## Regeneration condition of the parasitic bipolar pair

### Structure and premises

An n-well lies in a p-type substrate. A p⁺ source in the well is connected to the supply, and an n⁺ source in the substrate is connected to ground. The path from supply to ground thus crosses four layers, p⁺, n-well, p-substrate and n⁺, which form two bipolar transistors:

- a pnp transistor with the p⁺ source as emitter, the well as base and the substrate as collector;
- an npn transistor with the n⁺ source as emitter, the substrate as base and the well as collector.

The base of each transistor is the collector of the other, and both share the well-substrate junction as collector junction. Subscripts $p$ and $n$ denote the pnp and the npn transistor. Currents are counted positive from supply to ground.

The derivation uses these premises.

1. **No base shunts.** The contacts to well and substrate are open, so the path through the four layers is the only path for current.
2. **Blocking state.** The well-substrate junction is reverse biased, and the two emitter junctions are forward biased.
3. **Constant gains.** A fraction $\alpha_p$ of the pnp emitter current crosses the well-substrate junction as holes, and a fraction $\alpha_n$ of the npn emitter current crosses it as electrons. Both fractions lie strictly between 0 and 1 and depend on neither current nor voltage. There is no avalanche multiplication.
4. **Leakage.** Without injection from the emitters, the reverse-biased well-substrate junction carries a constant current $I_{C0}>0$. This is the leakage of the whole junction, counted once. It adds to the collected emitter currents.

### Steady blocking current

In the steady state no layer accumulates charge. By premise 1, the same current $I$ therefore passes through the p⁺ emitter junction, the well-substrate junction and the n⁺ emitter junction.

Consider the well-substrate junction. Holes from the p⁺ emitter move from well to substrate and carry the current $\alpha_p I$. Electrons from the n⁺ emitter move from substrate to well; their charge is negative, so their current $\alpha_n I$ also points from well to substrate. The leakage of a reverse-biased junction flows from its n side to its p side, which is the same direction. The three contributions add:

$$
I=\alpha_p I+\alpha_n I+I_{C0}.
$$

Collecting the terms in $I$ gives

$$
(1-\alpha_n-\alpha_p)\,I=I_{C0}.
$$

For $\alpha_n+\alpha_p<1$ the bracket is positive, and division yields

$$
\boxed{I=\frac{I_{C0}}{1-\alpha_n-\alpha_p}}
$$

As $\alpha_n+\alpha_p$ approaches 1 from below, the denominator tends to zero through positive values and $I$ diverges. For $\alpha_n+\alpha_p\ge 1$ the left side of the preceding equation is zero or negative for every $I\ge 0$, while the right side is positive. A steady blocking state then does not exist.

### The same condition in common-emitter gains

The part of an emitter current that is not collected is the base current: it feeds recombination in the base and injection from the base into the emitter. For the two transistors,

$$
I_{Bn}=(1-\alpha_n)I,\qquad I_{Bp}=(1-\alpha_p)I .
$$

The common-emitter gain is the ratio of collected emitter current to base current, with the leakage left out of both:

$$
\beta_n=\frac{\alpha_n}{1-\alpha_n},\qquad
\beta_p=\frac{\alpha_p}{1-\alpha_p}.
$$

Expanding a product shows that

$$
(1-\alpha_n)(1-\alpha_p)-\alpha_n\alpha_p=1-\alpha_n-\alpha_p .
$$

Taking the factor $(1-\alpha_n)(1-\alpha_p)$ out of the left side gives

$$
1-\alpha_n-\alpha_p=(1-\alpha_n)(1-\alpha_p)\,(1-\beta_n\beta_p).
$$

The first two factors on the right are positive. Hence $1-\alpha_n-\alpha_p$ and $1-\beta_n\beta_p$ have the same sign and vanish together:

$$
\boxed{\alpha_n+\alpha_p=1\quad\Longleftrightarrow\quad\beta_n\beta_p=1}
$$

From the definition of $\beta$ it follows that $1-\alpha=1/(1+\beta)$. The blocking current becomes

$$
I=\frac{(1+\beta_n)(1+\beta_p)}{1-\beta_n\beta_p}\,I_{C0}.
$$

### The product as a loop gain

The product $g=\beta_n\beta_p$ is the gain of one trip around the pair. To see this, balance the majority carriers in each base.

Each elementary charge of leakage leaves one additional hole in the substrate and one additional electron in the well, whether the pair was generated inside the depletion layer or beside it. The substrate also receives the holes collected from the pnp transistor, and the well receives the electrons collected from the npn transistor. In the steady state these supplies equal the base currents:

$$
I_{Bn}=\beta_p I_{Bp}+I_{C0},\qquad
I_{Bp}=\beta_n I_{Bn}+I_{C0}.
$$

Inserting the second equation into the first gives

$$
I_{Bn}=(1+\beta_p)I_{C0}+g\,I_{Bn}.
$$

Replacing $I_{Bn}$ on the right by this same expression, $N-1$ times in succession, gives

$$
I_{Bn}=(1+\beta_p)I_{C0}\sum_{k=0}^{N-1}g^k+g^N I_{Bn}.
$$

For $g<1$ the last term tends to zero as $N\to\infty$, and the geometric series sums to $1/(1-g)$. Therefore

$$
I_{Bn}=\frac{1+\beta_p}{1-g}\,I_{C0}.
$$

Since $I=I_{Bn}/(1-\alpha_n)=(1+\beta_n)I_{Bn}$, this reproduces the blocking current found above. The term with index $k$ is the share of the base current that has passed $k$ times through both transistors.

### Growth and decay in time

The steady-state equation shows when a blocking state exists. Whether a disturbance decays or grows follows from the time-dependent charge balance, for which two more premises are needed.

5. **Charge control.** Let $Q_n\ge 0$ and $Q_p\ge 0$ be the magnitudes of the excess minority charge in the bases of the npn and pnp transistors. Each base is neutral, so the excess majority charge has the same magnitude. The base losses are $Q_n/\tau_n$ and $Q_p/\tau_p$ with constant effective lifetimes, and the collected currents are $\beta_nQ_n/\tau_n$ and $\beta_pQ_p/\tau_p$.
6. **Depletion charge.** Changes of the charge in the depletion layers are left out of the balance.

The majority charge in each base changes by supply minus loss:

$$
\frac{dQ_n}{dt}=-\frac{Q_n}{\tau_n}+\frac{\beta_pQ_p}{\tau_p}+I_{C0},\qquad
\frac{dQ_p}{dt}=\frac{\beta_nQ_n}{\tau_n}-\frac{Q_p}{\tau_p}+I_{C0}.
$$

With both time derivatives set to zero, these are the two base-current balances of the preceding section. A small deviation from a steady state obeys the same equations without $I_{C0}$. Its evolution is governed by the matrix

$$
A=\begin{pmatrix}-1/\tau_n&\beta_p/\tau_p\\ \beta_n/\tau_n&-1/\tau_p\end{pmatrix},
$$

whose eigenvalues are

$$
\lambda_\pm=-\frac12\left(\frac1{\tau_n}+\frac1{\tau_p}\right)\pm
\sqrt{\frac14\left(\frac1{\tau_n}-\frac1{\tau_p}\right)^2+\frac{g}{\tau_n\tau_p}} .
$$

The radicand is positive, so both eigenvalues are real. Their sum is negative, and their product is

$$
\lambda_+\lambda_-=\det A=\frac{1-g}{\tau_n\tau_p}.
$$

**Case $g<1$.** The product is positive and the sum negative, so both eigenvalues are negative. Every small deviation decays, and the blocking state is stable.

**Case $g\ge 1$.** Define $W=\beta_nQ_n+Q_p$. Multiplying the first charge equation by $\beta_n$ and adding the second cancels the terms in $Q_n$:

$$
\frac{dW}{dt}=(g-1)\frac{Q_p}{\tau_p}+(1+\beta_n)I_{C0}.
$$

Charges that start nonnegative remain so: where $Q_n=0$ its derivative is at least $I_{C0}>0$, and likewise for $Q_p$. The first term on the right is therefore nonnegative, and integration from $t=0$ gives

$$
W(t)\ge(1+\beta_n)I_{C0}\,t .
$$

The current through the well-substrate junction is

$$
I(t)=\frac{\beta_nQ_n}{\tau_n}+\frac{\beta_pQ_p}{\tau_p}+I_{C0}.
$$

Let $c$ be the smaller of $1/\tau_n$ and $\beta_p/\tau_p$. Then $I(t)\ge cW(t)$, so the current would exceed every bound if the blocking state persisted.

Now let the supply voltage $V$ act through a series resistance $R>0$. In the blocking state the voltages across the two emitter junctions are nonnegative and the voltage across the reverse-biased well-substrate junction is positive. All three are counted as drops from supply to ground, so Kirchhoff's voltage law requires $IR<V$. Combined with the growth of $W$, this limits the duration of the blocking state to

$$
t<\frac{V}{R\,c\,(1+\beta_n)I_{C0}} .
$$

After a finite time the well-substrate junction must leave reverse bias. Under premises 1 to 6, $\beta_n\beta_p\ge 1$ is thus the condition for regeneration, and equality marks its threshold.

### Numerical illustration: a trench-isolated pair

Consider a model of trench-isolated CMOS in which the trench separates the n⁺ source from the n-well. The npn transistor is the lateral one. Its gain is taken as the common-emitter gain, $\beta_n=0.02$. The vertical pnp transistor has an assumed gain $\beta_p=20$, and the well-substrate junction has an assumed leakage $I_{C0}=10$ pA. Both base contacts are open.

The common-base gains follow from $\alpha=\beta/(1+\beta)$:

$$
\alpha_n=0.0196,\qquad \alpha_p=0.952,\qquad
\alpha_n+\alpha_p=0.972.
$$

The loop gain is $\beta_n\beta_p=0.400$. It is less than 1, so the model pair has a stable blocking state. Its current is

$$
I=\frac{I_{C0}}{1-\alpha_n-\alpha_p}=357\ \text{pA},
$$

which is 35.7 times the junction leakage.

At the given lateral gain, the threshold lies at a vertical gain of

$$
\beta_p=\frac1{\beta_n}=50.
$$

The assumed vertical gain is below this value. If the vertical gain is instead held at its assumed value, regeneration begins when the lateral gain reaches $1/\beta_p=0.0500$, which is 2.50 times the given lateral gain.

The blocking current $I$ is plotted on a logarithmic scale against the vertical gain $\beta_p$, with $\beta_n=0.02$ and $I_{C0}=10$ pA held fixed. It starts close to the junction leakage, passes through the marked value of the model pair, and turns sharply upward near the threshold $\beta_p=50$, which lies just beyond the right end of the curve.

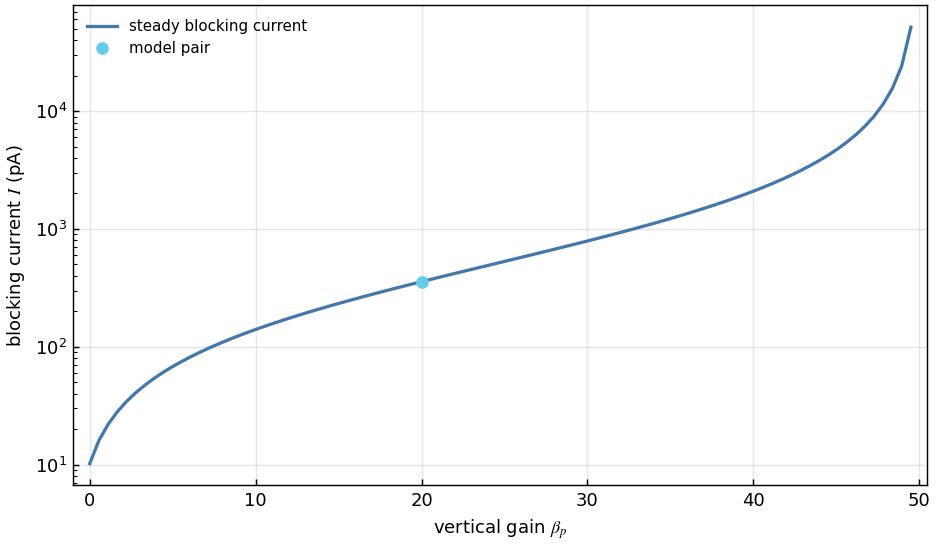

